When does an ammonium halide deposit in an exhaust line?

Ammonia and a hydrogen halide HX travel together down a pumped line. Below a certain temperature they can combine to a solid, NH₄X. This guide derives that temperature. At each "Predict" line, cover what follows and write down your own next step first.

1. Premises and conventions

The reaction is written as decomposition:

NH₄X(s) = NH₃(g) + HX(g)

All reaction quantities refer to this direction, per mole of NH₄X. Deposition is the reverse process.

(a) The gas is an ideal mixture at total pressure P. It may contain other species, which do not react in the line.
(b) The solid is a pure bulk crystal. Its chemical potential μₛ depends on temperature alone.
(c) The standard enthalpy ΔH and standard entropy ΔS of decomposition are constant, and ΔH > 0.
(d) We follow a closed parcel of gas together with any solid it forms. Its temperature T and pressure P are fixed, and the only work is expansion work. A spontaneous change must then lower its Gibbs energy G.

The standard pressure is p₀. The partial pressures p(NH₃) and p(HX) are those in the gas before any solid has formed.

2. The chemical potential of each gas

At constant temperature, an ideal gas component obeys dμ = RT dp/p. Integrating from p₀ to p gives

μ = μ° + RT ln(p/p₀)

Predict: let a small amount dδ of solid form. Which amounts change, and what happens to G?

The solid gains dδ, while NH₃ and HX each lose dδ. The Gibbs energy is the sum of amount times chemical potential over all species. Its change has two parts: one from the changed amounts, and one from the changed chemical potentials.

The second part vanishes. To see this, let nᵢ be the amount of gas species i and N the total amount of gas. Since pᵢ = nᵢP/N at constant P,

Σ nᵢ dμᵢ = RT Σ nᵢ (dnᵢ/nᵢ − dN/N) = RT (dN − dN) = 0

The solid contributes nothing to this part either, because μₛ is fixed at fixed T. What remains is

dG/dδ = μₛ − μ(NH₃) − μ(HX) = −ΔG

where ΔG = μ(NH₃) + μ(HX) − μₛ is the reaction Gibbs energy of decomposition.

Predict: which sign of ΔG lets solid form?

Formation must lower G, so dG/dδ < 0 and therefore ΔG > 0. A positive Gibbs energy of decomposition is a driving force for deposition.

3. Bring in temperature and partial pressures

Insert the two gas potentials into ΔG. The standard parts combine to ΔH − TΔS, and the two logarithms add:

ΔG = ΔH − TΔS + RT ln Q, with Q = p(NH₃) p(HX)/p₀²

Cooling the unreacted gas at constant P leaves its mole fractions unchanged. Its partial pressures, and hence Q, are then unchanged too. Collect the terms proportional to T:

ΔG = ΔH − T D, with D = ΔS − R ln Q

Predict: solve ΔG > 0 for T. What must you check before dividing by D?

You must check its sign. There are two cases.

Case D > 0. Dividing keeps the direction of the inequality, so ΔG > 0 means T < T_dep, with

T_dep = ΔH / [ΔS − R ln(p(NH₃) p(HX)/p₀²)]

Case D ≤ 0. Then −T D ≥ 0, so ΔG ≥ ΔH > 0 at every positive T. Within the constant-ΔH, constant-ΔS model there is no upper temperature limit for the solid.

The formula therefore carries the condition D > 0, which is the same as Q < exp(ΔS/R).

4. Close a gap: could solid form later?

So far we have tested the first small amount of solid. Suppose T ≥ T_dep, so that ΔG ≤ 0 at the start. Could G rise at first and then fall as more solid forms?

Predict: does Q rise or fall as solid forms?

Let n₁ and n₂ be the current amounts of NH₃ and HX. Each falls by dδ, and N falls by 2dδ. At constant P, Q is proportional to n₁n₂/N², so

d ln Q/dδ = −1/n₁ − 1/n₂ + 4/N

Since N ≥ n₁ + n₂, the last term is at most 4/(n₁ + n₂). Moreover,

1/n₁ + 1/n₂ − 4/(n₁ + n₂) = (n₁ − n₂)² / [n₁n₂(n₁ + n₂)] ≥ 0

Hence Q cannot rise. At fixed T, ΔG cannot rise either, so it stays at or below zero. Then dG/dδ ≥ 0 for every further amount of solid, and G never falls. This proves the "only" in the result: for D > 0, solid can form only below T_dep.

Below T_dep, a first small amount of bulk solid does lower G. The argument settles whether deposition is thermodynamically allowed; it contains no rate.

5. Two useful consequences

First, measure the driving force at a wall of temperature T. Setting ΔG = 0 defines the equilibrium value of Q:

K(T) = exp[ΔS/R − ΔH/(RT)]

By the definition of T_dep, Q = K(T_dep). Dividing by K(T) cancels the entropy:

Q/K(T) = exp[(ΔH/R)(1/T − 1/T_dep)]

This supersaturation ratio exceeds 1 exactly when T < T_dep.

Second, multiply both partial pressures by a factor f.

Predict: what happens to T_dep?

Q is multiplied by f², so D changes by −2R ln f. If D remains positive,

1/T_dep,new = 1/T_dep − (2R/ΔH) ln f

Compression at fixed composition has f > 1 and raises the deposition temperature. Dilution with an inert gas at fixed total pressure has f < 1 and lowers it.

6. Numerical illustration: a nitride LPCVD foreline

Take a foreline at P = 0.3 Torr behind a reactor fed with dichlorosilane and ammonia. In the model, the sole upstream reaction is

3 SiH₂Cl₂ + 4 NH₃ → Si₃N₄ + 6 HCl + 6 H₂

The nitride stays in the reactor and the gases enter the line. The feed contains r = 4 moles of NH₃ per mole of SiH₂Cl₂. A fraction x = 0.5 of the SiH₂Cl₂ is assumed to react.

Predict: how much NH₃ and HCl leaves the reactor per mole of SiH₂Cl₂ fed?

The reaction consumes 4x/3 moles of NH₃ and releases 2x moles each of HCl and H₂. The outlet gas therefore contains

SiH₂Cl₂: 1 − x
NH₃: r − 4x/3
HCl: 2x
H₂: 2x
Total: 1 + r + 5x/3

Multiplying each mole fraction by P gives

p(NH₃) = P (r − 4x/3)/(1 + r + 5x/3) = 0.171 Torr
p(HCl) = P (2x)/(1 + r + 5x/3) = 0.0514 Torr

With p₀ = 100000 Pa, the reaction quotient is Q = 1.57 × 10⁻⁸.

For the model NH₄Cl, assume ΔH = 175 kJ/mol and ΔS = 285 J/(mol K). Then

D = ΔS − R ln Q = 434 J/(mol K)

This is positive, so the threshold exists:

T_dep = ΔH/D = 403 K

Now compare two wall temperatures, with the gas brought to the wall temperature before any solid forms.

At 320 K, ΔG = 36.0 kJ/mol and Q/K = 7.48 × 10⁵. Deposition is allowed.

At 430 K, ΔG = −11.8 kJ/mol and Q/K = 0.0368. Deposition is ruled out.

These values belong to the model with its assumed conversion, enthalpy and entropy. For this model gas, a foreline whose gas and walls are everywhere at or above 403 K gives bulk NH₄Cl no thermodynamic route to form.

The deposition temperature rises with total pressure, and at each pressure it is higher for the larger of the plotted conversions x. The curves show T_dep against P for three values of x, with r = 4, ΔH = 175 kJ/mol and ΔS = 285 J/(mol K) held fixed. Solid is thermodynamically allowed below the curve for the given conversion and ruled out above it.

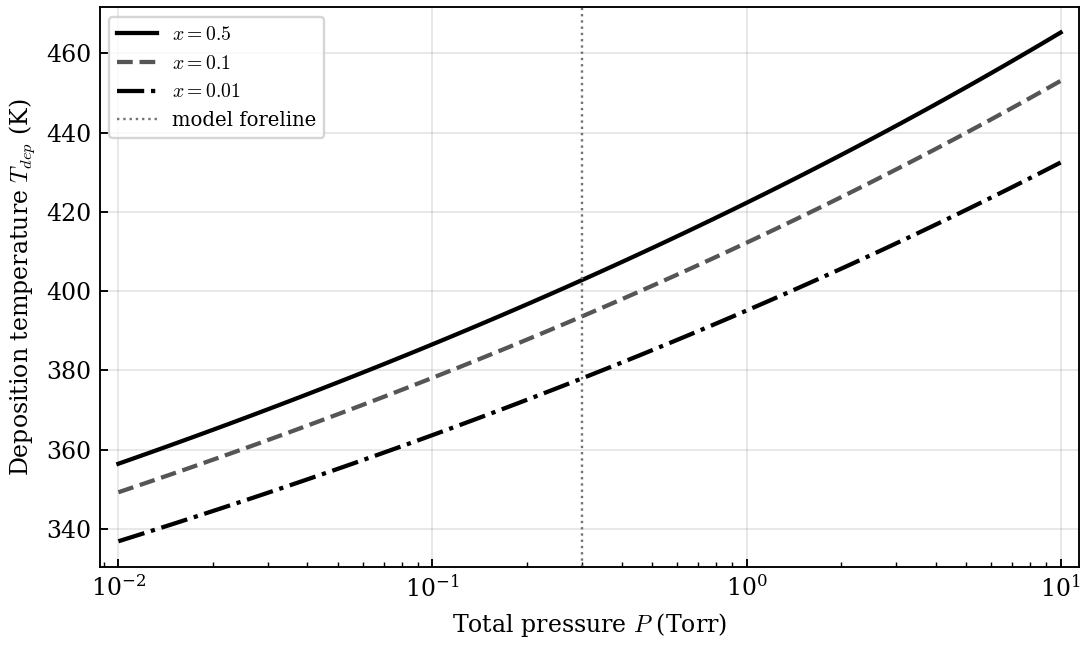

